Dear colleague,

When your guide meets the facet at an angle, the power fraction returned into the same mode is
\begin{equation}
R=R_0e^{-u^2},\qquad u=\frac{2\pi n w t}{\lambda},\qquad R_0=\left(\frac{n-1}{n+1}\right)^2 .
\label{eq:main}
\end{equation}
Here $t$ is the angle in radians between the guide axis and the facet normal, $\lambda$ the vacuum wavelength and $n$ the real guide index. The field in the tilt plane is $f(x)=e^{-x^2/w^2}$, so $w$ is the radius at which the field, not the intensity, has fallen to $1/e$. The facet is flat and uncoated, with index 1 outside. Below I derive this law, its leading corrections and its crossovers, and then put in numbers for your InP gain chip.

\section*{Dimensional analysis}

Four quantities enter: $\lambda$, $w$, $n$ and $t$. Two are lengths and two are pure numbers, so
\begin{equation}
R=F\!\left(n,\,t,\,\frac{w}{\lambda}\right).
\end{equation}
Dimensions alone go no further. The physics adds a comparison of two angles. Reflection turns the beam by $2t$, and the Gaussian beam has the divergence half-angle $\theta_0=\lambda/(\pi n w)$. Their ratio is $2t/\theta_0=u$. It is convenient to write
\begin{equation}
b=\frac{2\pi n w}{\lambda},\qquad u=bt .
\end{equation}

\section*{Where the Gaussian comes from}

I use a slab model: the fields do not vary normal to the tilt plane, and the guide confines so weakly that its field at the facet is a sum of plane waves in a uniform medium of index $n$. Let $\alpha$ be the angle of a wave from the guide axis, with amplitude
\begin{equation}
A(\alpha)=e^{-b^2\alpha^2/4},\qquad b\gg1 .
\end{equation}
For small angles its Fourier transform is the field $e^{-x^2/w^2}$. Since $b\gg1$, the angular integrals may run over the whole line.

A wave at $\alpha$ strikes the facet at incidence $\theta=\alpha-t$. It returns at $\alpha-2t=\theta-t$, measured from the reversed axis. In this angular representation the power is proportional to $\int|A|^2d\alpha$, so the returned amplitude is
\begin{equation}
a=\frac{\int r(\theta)\,A(\theta+t)\,A(\theta-t)\,d\theta}{\int A(\theta)^2\,d\theta}.
\end{equation}
The two exponents add to $-b^2(\theta^2+t^2)/2$, which gives
\begin{equation}
a=e^{-b^2t^2/2}\,\langle r\rangle,\qquad
\langle r\rangle=\frac{b}{\sqrt{2\pi}}\int r(\theta)\,e^{-b^2\theta^2/2}\,d\theta .
\label{eq:avg}
\end{equation}
With $r$ replaced by $r_0=(n-1)/(n+1)$, the square of $a$ is Eq.~(\ref{eq:main}).

Notice the weight in Eq.~(\ref{eq:avg}): it is centred on $\theta=0$, whatever the tilt. The waves that find their way back are those that strike the facet near normal incidence. This is why $R_0$ is the normal-incidence reflectance.

\section*{The leading Fresnel correction}

Let $\theta'$ be the outside angle, $\sin\theta'=n\sin\theta$. For s polarisation (electric field normal to the tilt plane) and p polarisation (electric field in it), with signs chosen so that both start at $r_0$,
\begin{equation}
r_s=\frac{n\cos\theta-\cos\theta'}{n\cos\theta+\cos\theta'},\qquad
r_p=\frac{n\cos\theta'-\cos\theta}{n\cos\theta'+\cos\theta}.
\end{equation}
The ratio $\cos\theta'/\cos\theta$ is $1-(n^2-1)\theta^2/2$ to second order. Inserting it gives
\begin{equation}
r_{s,p}=r_0\,(1\pm n\theta^2+\dots),
\end{equation}
with the upper sign for s. The weight has $\langle\theta^2\rangle=1/b^2$, hence
\begin{equation}
R_{s,p}=R_0e^{-u^2}\left(1\pm\frac{2n}{b^2}+\dots\right).
\label{eq:corr}
\end{equation}
The expansion requires a small outside angle $n\theta$, that is $n/b=\lambda/(2\pi w)\ll1$.

If you put the Fresnel coefficient at incidence $t$ into Eq.~(\ref{eq:main}), you replace $2n/b^2$ by $2nt^2$. That overstates the correction by the factor $u^2$ when $u>1$.

\section*{Small and large tilt}

For $u\ll1$,
\begin{equation}
\frac{R_{s,p}}{R_0}=1-b^2t^2\pm\frac{2n}{b^2}+\dots
\end{equation}
The two corrections have equal size at
\begin{equation}
t_F=\frac{\sqrt{2n}}{b^2}.
\end{equation}
Below $t_F$ the angular spread of the mode changes $R$ more than the tilt does. The main crossover, $u=1$, lies at $t_1=1/b$.

For $u\gg1$ the return loss $L=-10\log_{10}R$ in decibels grows as the square of the tilt:
\begin{equation}
L=-10\log_{10}R_0+\frac{10}{\ln 10}\,b^2t^2 .
\end{equation}
The relative correction in Eq.~(\ref{eq:corr}) does not grow with $t$. To reach a target $R_t<R_0$ you need
\begin{equation}
t=\frac1b\sqrt{\ln\frac{R_0}{R_t}} .
\label{eq:need}
\end{equation}

\section*{Small and large width or wavelength}

At fixed $n$ and $t$, width and wavelength enter through $w/\lambda$. The crossovers are
\begin{equation}
w_1=\frac{\lambda}{2\pi n t},\qquad \lambda_1=2\pi n w t .
\end{equation}
For $w\gg w_1$ or $\lambda\ll\lambda_1$ the return is exponentially small, and the Fresnel correction fades as $(\lambda/w)^2$. On the other side $R$ approaches $R_0$, with the leading tilt correction $-(w/w_1)^2$ or $-(\lambda_1/\lambda)^2$. The condition $n/b\ll1$ must hold there too, so this plateau needs
\begin{equation}
\frac{\lambda}{2\pi}\ll w\ll\frac{\lambda}{2\pi n t}.
\end{equation}
The ends of this window differ by the factor $1/(nt)$. A clear plateau therefore requires $nt\ll1$.

The sensitivities follow from Eq.~(\ref{eq:main}):
\begin{equation}
\frac{\partial\ln R}{\partial\ln t}=\frac{\partial\ln R}{\partial\ln w}=-\frac{\partial\ln R}{\partial\ln\lambda}=-2u^2 .
\end{equation}

\section*{Small and large index}

The index pulls both ways: it raises $R_0$ and it shortens the wavelength in the guide. Hold $w$, $t$ and $\lambda$ fixed and set $g=2\pi wt/\lambda$, so that $u=gn$. For $n=1+\delta$ with small $\delta$,
\begin{equation}
R=\frac{\delta^2}{4}\,e^{-g^2}\left[1-(1+2g^2)\delta+\dots\right],
\end{equation}
and for large $n$
\begin{equation}
R=e^{-g^2n^2}\left(1-\frac4n+\dots\right).
\end{equation}
Between them $R$ has a maximum. Setting $\partial\ln R/\partial n=4/(n^2-1)-2g^2n$ to zero gives its place $n_*$:
\begin{equation}
n_*(n_*^2-1)=\frac{2}{g^2}.
\end{equation}
Its limits are $n_*\approx(2/g^2)^{1/3}$ for $g\ll1$ and $n_*\approx1+1/g^2$ for $g\gg1$. Above $n_*$ a higher index lowers the return.

\section*{How far to trust the Gaussian tail}

For a general real, even mode $f$ at small angles, with $r$ held at $r_0$, the tilt multiplies the reflected field by the phase factor $e^{2i\beta tx}$, where $\beta=2\pi n/\lambda$. Then
\begin{equation}
\frac{R}{R_0}=\left[\frac{\int f^2\cos(2\beta tx)\,dx}{\int f^2\,dx}\right]^2
=1-4\beta^2t^2\langle x^2\rangle+\dots,
\end{equation}
where the average is weighted with $f^2$. At small tilt the variance is all that counts; for the Gaussian it is $w^2/4$.

At large tilt the shape counts. Take $f=\operatorname{sech}(x/s)$, whose variance is $\pi^2s^2/12$. Matching it to the Gaussian gives $s=\sqrt3\,w/\pi$, and the integral yields
\begin{equation}
\frac{R}{R_0}=\left(\frac{\sqrt3\,u}{\sinh\sqrt3\,u}\right)^2 .
\label{eq:sech}
\end{equation}
Its logarithm is $-u^2+u^4/10+\dots$ for small $u$, while for large $u$ the ratio tends to $12u^2e^{-2\sqrt3\,u}$. The exponent is now linear in the tilt. The first shape term reaches unity at $u=10^{1/4}$, about 1.78, which I take as the crossover beyond which you need the measured mode profile.

\section*{Your InP chip}

Take a tilt of 7 degrees and a wavelength of 1550 nm. I assume a field radius of 2000 nm, and I assume that the guide index is the square root of the high-frequency dielectric constant of InP, 9.6 at 300 K (compiled value, Rakita 2019). The numbers below are therefore the model's. They begin with $n=$ 3.10, $R_0=$ 0.262, $b=$ 25.1 and $u=$ 3.07.

The Gaussian law returns 21.3 parts per million, a return loss of 46.7 dB. The Fresnel correction is plus or minus 0.98 percent. Inserting the Fresnel coefficient at incidence $t$ would have suggested 9.2 percent.

The crossovers, each with the other parameters held at the chip's values, are:

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & Value \\
\hline
tilt, Fresnel against tilt term & $t_F$ & 0.226 degrees \\
tilt, $u=1$ & $t_1$ & 2.28 degrees \\
width, $u=1$ & $w_1$ & 652 nm \\
wavelength, $u=1$ & $\lambda_1$ & 4760 nm \\
index, maximum return & $n_*$ & 1.53
\end{tabular}
\end{center}

The chip lies on the strongly tilted side of each. The factor $1/(nt)$ is 2.64, so at this tilt there is little room for a plateau in $w$.

The next table compares the two mode shapes at equal variance, with two further assumed widths. Return losses are in dB.

\begin{center}
\begin{tabular}{llll}
$w$ (nm) & $u$ & Gaussian & sech \\
\hline
1000 & 1.53 & 16.0 & 14.3 \\
2000 & 3.07 & 46.7 & 31.5 \\
3000 & 4.60 & 97.8 & 51.0
\end{tabular}
\end{center}

The first row lies below the shape crossover and the other two above it. In the last row the Gaussian promises 46.8 dB more than the sech mode delivers.

Return loss $L$ is plotted against the tilt $t$ for both mode shapes at equal variance, with $w=$ 2000 nm, $\lambda=$ 1550 nm and $n=$ 3.10 held fixed. The curves nearly coincide at small tilt; further out the Gaussian one keeps steepening, while the sech one becomes almost straight. At your chip's tilt of 7 degrees, marked by the vertical line, they are already clearly apart.

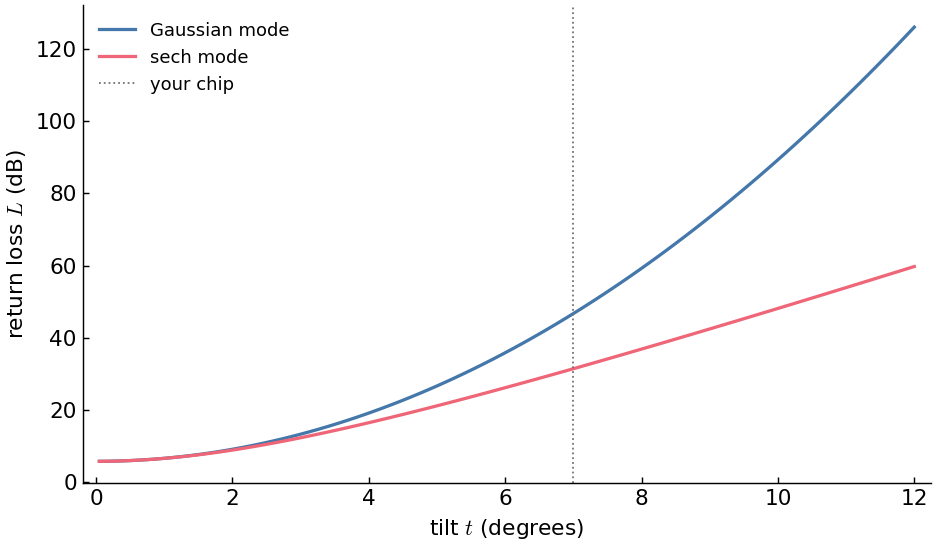

Suppose you want a return loss of 50 dB at the middle width. Your present tilt falls short even for the Gaussian mode: Eq.~(\ref{eq:need}) asks for 7.28 degrees, and Eq.~(\ref{eq:sech}) for 10.3 degrees. Alternatively, keep the tilt and widen the mode. For the Gaussian, a width larger by one tenth multiplies $R$ by 0.138. Before choosing either, measure the near field far enough into its tails to tell the two shapes apart, because at your $u$ the shape changes the predicted return loss by 15.3 dB.